Why a larger collector cannot beat the lamp's radiance: a two-mode model

The setting is a g-line stepper working at λ = 436 nm with NA = 0.38 at the wafer and σ = 0.6. The illumination is a uniformly filled circle, so light reaches a clear area of the wafer at angles θ from the normal up to θₘ, where sin θₘ = σ NA. Lamp and wafer are both in air, whose index is taken as 1.

The claim to be tested is this bound on the wafer irradiance E:

E ≤ π T L (σ NA)²

L is the highest radiance the lamp sends to the collector in the used line, and T is the power transmission of the optics. E counts the light arriving at the wafer. The line is treated as a single wavelength.

Step 1. Build the smallest model

Take two lamp modes, a and b. A mode is one independent pattern of light with one polarization, and its amplitude is scaled so that its squared magnitude is power. A small collector gathers a. A larger collector gathers a and b.

On the far side there are also two modes. Mode c falls inside the illumination circle and reaches the wafer. Mode d falls outside it and is stopped.

Linear, lossless optics connect the two sides:

c = cos α · a + e^(iφ) sin α · b
d = −e^(−iφ) sin α · a + cos α · b

This matrix is unitary, so |c|² + |d|² = |a|² + |b|² for every input. Losses are put in afterwards as a common factor T.

The lamp enters through two premises. The modes carry mean powers pₐ and p_b, and they are mutually incoherent: the average of a*b is zero.

Stop and predict. Let both modes carry the same power p. The larger collector gathers 2p instead of p. How much can reach the wafer through c when T = 1: p, 2p, or something between?

Step 2. Solve it

Square c and average. The cross terms contain the average of a*b or its conjugate, so they vanish:

P_c = T (pₐ cos²α + p_b sin²α)

With equal powers this becomes P_c = T p for every α and φ. The answer to the question is p. The other p leaves through d and is stopped.

Write q = cos²α for the share of mode a that is sent into c. The equal-power results are:

Small collector (a alone): wafer T q p, stopped side T (1 − q) p
Larger collector (a and b): wafer T p, stopped side T p

The larger collector therefore helps when q < 1, because it fills what the small one left empty. At q = 1 the small collector already delivers T p, and mode b adds nothing at the wafer.

Stop and predict. Suppose b is dimmer than a. Can mixing in some of b raise the wafer power above T pₐ?

Subtract the result from T pₐ:

T pₐ − P_c = T (pₐ − p_b) sin²α ≥ 0 when pₐ ≥ p_b

It cannot. The ceiling is set by the brightest mode, which is why L in the bound is the highest radiance.

Step 3. See which premise does the work

Could better optics send all of a and all of b into c? That would require c = a + b. Feed in a = b = 1/√2, which has total power 1. The output would have |c|² = 2, so passive optics cannot do it.

Incoherence matters too. If a and b had equal powers p and a fixed common phase, the choice α = π/4, φ = 0 would give c = √(2p) and hence |c|² = 2p before losses. The ceiling T p thus rests on both passivity and the incoherence of the lamp modes.

Step 4. Go from one mode to the wafer

Let every accepted wafer mode be fed by its own pair of lamp modes. What remains is to count accepted modes per unit area.

Stop and predict. If σ doubles, does the number of accepted modes double or quadruple?

Plane waves on a large area A have A d²k/(2π)² modes per polarization, where k is the wavevector component parallel to the wafer. The accepted values fill a disc of radius 2π σ NA/λ. With two polarizations, the number per unit area is

N = 2 · π (2π σ NA/λ)² / (2π)² = 2π (σ NA)²/λ²

The count quadruples, because it follows the area of the disc.

Next, relate p to L. A direction element dΩ at angle θ corresponds to d²k = (2π/λ)² cos θ dΩ. The power per area in that element is therefore 2p cos θ dΩ/λ². By the definition of radiance it is also L cos θ dΩ. Hence

L = 2p/λ², or p = L λ²/2

The filled model then gives

E = T N p = T · [2π (σ NA)²/λ²] · [L λ²/2] = π T L (σ NA)²

The wavelength cancels, and the two-mode ceiling has become the stated bound with equality.

Step 5. Put in numbers

For a model lamp and model optics, assume L = 20 W/(cm² sr) in the line, T = 0.3, and q = 0.6 for the small collector.

Power per lamp mode: p = 1.90 × 10⁻⁸ W
Accepted modes per area: N = 1.72 × 10⁸ per cm²
Wafer irradiance, small collector: q T N p = 0.588 W/cm²
Wafer irradiance, larger collector: T N p = 0.980 W/cm²

The larger collector doubles the gathered power, but the wafer irradiance rises by the factor 1/q = 1.67. From there, further collection brings no gain at this L, T, σ and NA.

q, the share of mode a sent into c, is varied from 0 to 1 in the plot of wafer irradiance, with L = 20 W/(cm² sr), T = 0.3, σ = 0.6 and NA = 0.38 held fixed and pₐ = p. Adding mode b lifts the irradiance most where q is small, and less if b carries only half the power of a. All three lines meet at q = 1, and none rises above the ceiling of 0.980 W/cm².

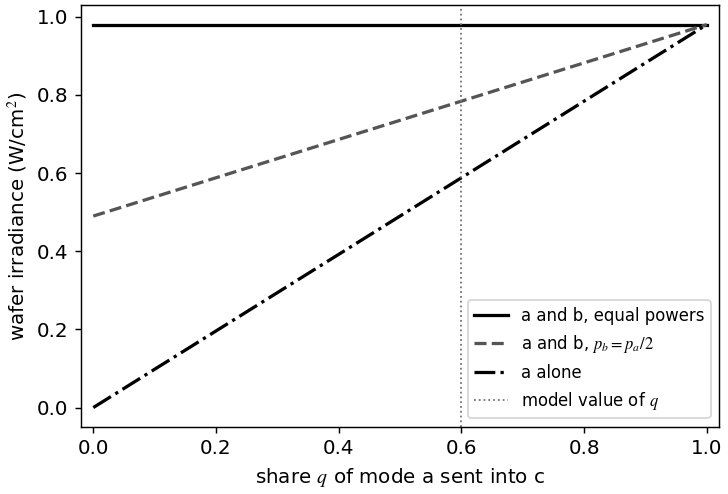

Step 6. Compare with the general statement

Ray optics reaches the same value without counting modes. Radiance T L fills the cone up to θₘ, and the irradiance is

E = ∫ T L cos θ dΩ = 2π T L ∫₀^θₘ sin θ cos θ dθ = π T L sin²θₘ = π T L (σ NA)²

The ceiling also survives any number of lamp modes. Let accepted mode m receive the amplitudes Uₘⱼ aⱼ from mutually incoherent modes j with powers pⱼ ≤ p. Each row of a unitary matrix has squared magnitudes that sum to 1, so

Pₘ = T Σⱼ |Uₘⱼ|² pⱼ ≤ T p Σⱼ |Uₘⱼ|² = T p

A larger collector adds terms to the first sum, but the sum of the weights cannot pass 1. Adding Pₘ over the N accepted modes per area gives E ≤ T N p = π T L (σ NA)². Two modes show the whole mechanism: one to fill the accepted mode and one to compete for the same place.

Check yourself

1. A resist needs a dose of 0.15 J/cm². What is the shortest exposure time for the model lamp?

2. The collector is enlarged again, with L, T, σ and NA unchanged. What happens to that time?

3. Instead, σ is raised to 0.8, with the larger circle uniformly filled and L, T and NA unchanged. By what factor does the bound change?

Answers

1. Time is dose divided by irradiance, so the shortest time is 0.153 s.

2. It stays the same, since the accepted modes are already full.

3. The bound scales as σ², so it rises by the factor 1.78. The shortest time falls to 0.0861 s.